Asymmetric-top selection rules and hybrid bands

1. Premises and notation

A band joins two nondegenerate singlet vibronic states of a molecule in zero static field. Each wavefunction is a real vibronic factor times a rigid-rotor factor. With angular momentum in units of ħ and energy in wavenumbers, the rotor Hamiltonian is

H = A Ja² + B Jb² + C Jc², with A > B > C.

Primes mark the upper state, and Δ means upper minus lower. The upper constants may differ from the lower ones, but the principal axes a, b, c are taken to be the same, in the same order. The electric-dipole transition moment μ has real components μa, μb, μc, independent of rotation. Along a laboratory axis F = X, Y, Z,

μF = μa ΦFa + μb ΦFb + μc ΦFc,   (1)

where ΦFg is the cosine of the angle between F and the molecular axis g.

A level is written J(Ka,Kc). Follow it continuously as B varies: Ka is the magnitude of the projection of J on a at the prolate limit B = C, and Kc that on c at the oblate limit B = A. Their parities are written e (even) or o (odd), Ka first, so 2(1,2) is oe.

The strength S of a line from level i to level f is |⟨f|μF|i⟩|² summed over F and over the laboratory projections M and M′. The sample is isotropic, with population w in each M state of a given lower level. Intensity means wS, the weak absorption into an empty upper state with the frequency factor divided out.

2. First route: symmetry

Let Ra, Rb, Rc be half-turns of the molecular frame about its axes. They commute, each squares to the identity, and Rb = RaRc. With the identity they form the four-group D2. Each reverses two of Ja, Jb, Jc and so leaves H unchanged, whatever the point group of the molecule. Every eigenfunction can therefore be chosen to have a character, +1 or −1, under each half-turn.

Predict before reading on: how does Ka determine the character under Ra?

At the prolate limit the functions depend on the angle χ about a through exp(±iKaχ). A half-turn adds π to χ and gives the factor (−1)^Ka. A character restricted to ±1 cannot change continuously, so it keeps this value as B varies. The oblate limit likewise gives (−1)^Kc for Rc, and Rb has the product of the two.

Ra preserves the a axis and reverses b and c, so ΦFa has the characters +, −, −. Treating the other cosines in the same way completes the table.

Parities   Ra   Rb   Rc   Cosine
ee         +    +    +    none
eo         +    −    −    ΦFa
oo         −    +    −    ΦFb
oe         −    −    +    ΦFc

Predict: which upper levels can ΦFc reach from an ee level?

An integral over all orientations is unchanged by a half-turn. Hence ⟨f|ΦFg|i⟩ vanishes unless the three characters multiply to +1 under every operation. Multiplying characters amounts to adding parities, so ΦFc takes ee to oe. Altogether:

a-type: ee ↔ eo, oe ↔ oo (ΔKa even, ΔKc odd)
b-type: ee ↔ oo, eo ↔ oe (ΔKa odd, ΔKc odd)
c-type: ee ↔ oe, eo ↔ oo (ΔKa odd, ΔKc even).   (2)

Lines between levels of equal parities are forbidden.

A band with more than one nonzero component of μ is called hybrid. Predict: does squaring (1) leave a cross term μaμb in any of its lines?

No pair of parities appears twice in (2), so at most one term of (1) survives for a given line. For a line of type g,

S = μg² Sg,   (3)

where Sg is |⟨f|ΦFg|i⟩|² summed over F, M and M′.

Now sum over upper levels. Their rotor functions form a complete set, so the sum for each M becomes ⟨i|ΦXg² + ΦYg² + ΦZg²|i⟩. This is 1, because the three cosines are the components of a unit vector. Adding the 2J + 1 values of M gives

Σf Sg = 2J + 1.   (4)

The total intensity of type g is thus Ig = Nμg², where N = Σi (2J + 1)w is the total population. For any distribution over the lower levels,

Ia : Ib : Ic = μa² : μb² : μc².   (5)

If μ lies in the ab plane at an angle θ to a, then

Ia/(Ia + Ib) = cos²θ.   (6)

By (3), θ and −θ give the same spectrum line by line. The intensities fix only cos²θ.

3. Second route: matrix elements

Start again, without the character table. Take the molecular x, y, z axes along b, c, a. At fixed J and M let |K⟩, with K = −J, …, J, be the normalised complex conjugate of the Wigner function D(J; M,K), with Condon–Shortley phases. Put r(K) = √[J(J + 1) − K(K + 1)]. Between K and K + 1, Jb has the real element r(K)/2 and Jc an imaginary element of the same modulus. Squaring gives the nonzero elements of the real symmetric matrix H:

⟨K|H|K⟩ = ½(B + C)[J(J + 1) − K²] + AK²,
⟨K + 2|H|K⟩ = ¼(B − C) r(K) r(K + 1).

Even and odd K do not mix, and the matrix is unchanged by K → −K. Its real eigenvectors u can thus be chosen with u(−K) = s u(K), where s = ±1. The combinations (|K⟩ + s|−K⟩)/√2 for K > 0, with |0⟩ assigned to s = +1, split H into four tridiagonal blocks. At B = C the matrix is diagonal, so Ka has the parity of the K values in its block.

Predict: within the even-K family, how does s vary as the energy rises?

The even block with s = −1 is the even block with s = +1 minus its K = 0 row and column. For B > C the off-diagonal elements are nonzero, so the interlacing theorem for tridiagonal matrices applies strictly: s runs +, −, +, … upward.

The two odd blocks differ in their K = 1 diagonal element, which contains s(B − C)J(J + 1)/4. This positive rank-one difference also gives strict interlacing, now in the order −, +, −, ….

To find Kc, go to B = A, where H = BJ(J + 1) − (B − C)Jc². The energies rise in the order Kc = J, J − 1, …, 0, and each Kc > 0 occurs twice. Here Jc commutes with H and changes K by one, so it converts an even-K eigenvector with Kc > 0 into an odd-K one of equal energy. Each family therefore runs through Kc = J, J − 1, … once. Matching this sequence to the alternating signs gives

s = (−1)^(J + Ka + Kc).   (7)

How do the levels pass from one limit to the other? The plot follows the five J = 2 energies E as B runs from C to A with A and C fixed, scaled so that the curves hold for any A > C. Pairs of equal Ka split on leaving the prolate limit at the left and pairs of equal Kc join at the oblate limit on the right, while in between no levels cross and s alternates upward as (7) requires.

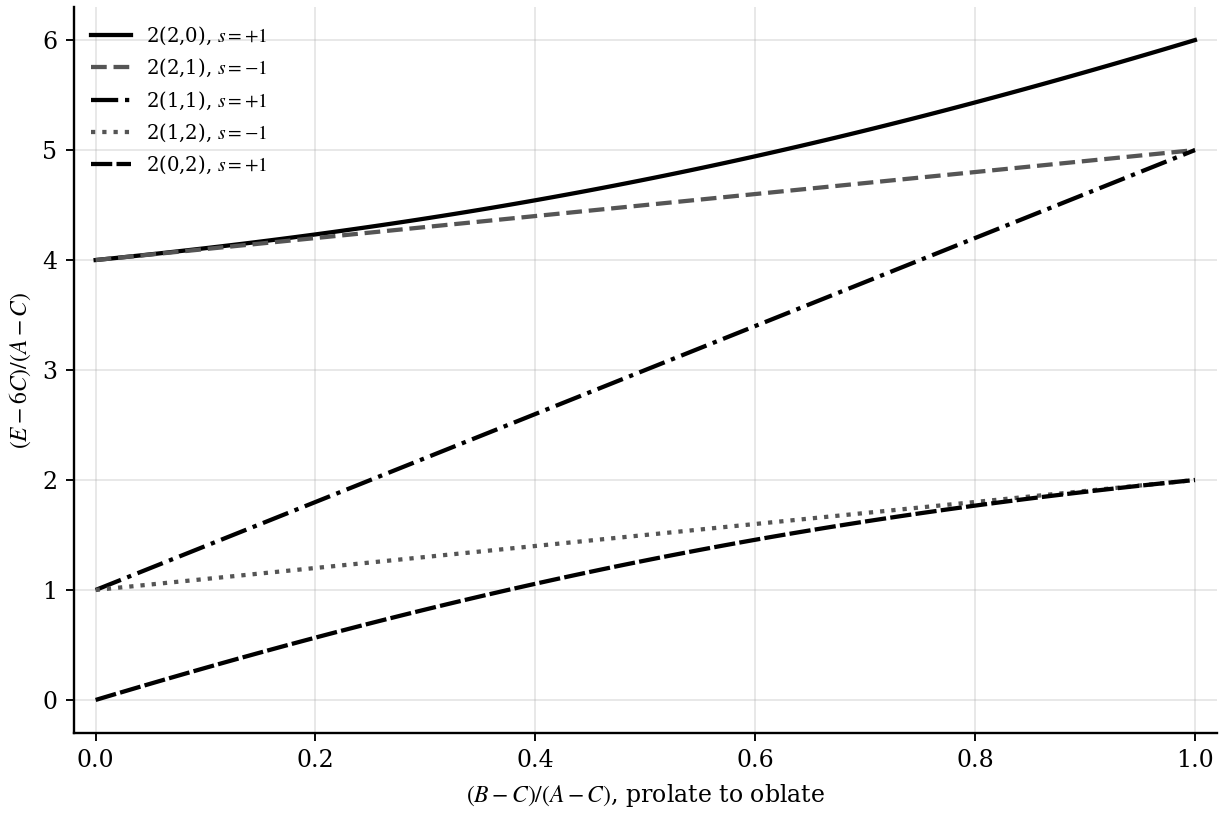

Next comes the dipole. Its spherical components in the molecule are μa for q = 0 and ∓(μb ± iμc)/√2 for q = ±1. Write G(q) for the Clebsch–Gordan coefficient ⟨J K, 1 q|J′ K′⟩. For the laboratory spherical component p, the integral over three Wigner functions gives

⟨f|μp|i⟩ = √[(2J + 1)/(2J′ + 1)] ⟨J M, 1 p|J′ M′⟩ (μa ta + μb tb + μc tc),

where tg is the sum of u′(K′) Tg(K′,K) u(K) over K and K′, and

Ta = G(0),
Tb = [G(−1) − G(+1)]/√2,
Tc = −i[G(−1) + G(+1)]/√2.

The coefficients require ΔJ = 0 or ±1 and exclude J = J′ = 0. The squares of ⟨J M, 1 p|J′ M′⟩, summed over M, p and M′, give 2J′ + 1, so

S = (2J + 1)|μa ta + μb tb + μc tc|².   (8)

Since K′ = K + q, ta needs even ΔKa, while tb and tc need odd ΔKa.

Predict: what distinguishes tb from tc?

The relative sign of G(−1) and G(+1) does. Reversing all three projections multiplies a coefficient by (−1)^(ΔJ + 1). Hence

Tg(−K′,−K) = ηg (−1)^(ΔJ + 1) Tg(K′,K),

with ηa = ηc = +1 and ηb = −1. Reverse both summation indices in tg and use (7):

tg = ss′ηg (−1)^(ΔJ + 1) tg = −ηg (−1)^(ΔKa + ΔKc) tg.

So ΔKa + ΔKc must be odd for a and c, and even for b. Together with the conditions on ΔKa, this is (2). At most one term survives in (8), which is (3) with Sg = (2J + 1)|tg|².

Finally, the weights of the G(q) in each Tg form a unit vector, and u is normalised. The Clebsch–Gordan transformation and the change to the upper eigenvectors are both unitary, so they preserve the norm of the product of these two vectors: Σf |tg|² = 1. This is (4), and weighting with the populations gives (5) and (6).

4. What each route assumes

Both use the product wavefunctions, the rotation-independent moment and the common axes. Equations (5) and (6) also need the isotropic sample and a sum over the whole band.

The first route needs both Hamiltonians to be invariant under the same half-turns, continuity to connect characters with labels, and completeness. Its rules, read as rules on characters, therefore survive added invariant terms such as Ja⁴. If the upper axes were turned about c by a general angle, Rc would be the one shared half-turn. The argument would then separate c from a and b, but not a from b.

The second route needs the quadratic Hamiltonian, which makes the blocks tridiagonal, and one phase convention for both H and the dipole. In return it supplies the ΔJ rule and the strength of each line.

5. A model to try

Take a model bent silylene XSiY, a planar fragment of the kind considered for a silicon deposition plasma. Assume A = 1.0 cm⁻¹, B = 0.25 cm⁻¹, A′ = 1.2 cm⁻¹ and B′ = 0.20 cm⁻¹, with common axes. For a rigid planar body the moment of inertia about the normal is the sum of the other two. The normal is therefore c, and 1/C = 1/A + 1/B gives C = 0.200 cm⁻¹ and C′ = 0.171 cm⁻¹.

Predict: what type is an n → π* origin band, if n is even and π* odd under reflection in the plane?

Starting from a closed shell, and with both zero-point vibrational functions even, the lower vibronic state is even and the upper one odd. The in-plane dipole components are even, so their matrix elements vanish and the band is c-type. From 0(0,0) it has one line, to 1(1,0), lying A′ + B′ = 1.400 cm⁻¹ above the origin.

Between two even states μc vanishes instead, and an a/b hybrid is allowed. From 0(0,0) its a-type line reaches 1(0,1) at B′ + C′ = 0.371 cm⁻¹ above the origin. Its b-type line reaches 1(1,1) at A′ + C′ = 1.371 cm⁻¹. By (4) their strengths are μa² and μb².

Predict: given a made-up reading Ib/Ia = 0.5, where does the moment point?

Equation (6) gives cos²θ = 0.667, so θ = +35.3° or −35.3°. Both directions give the same intensity in every line of the model band.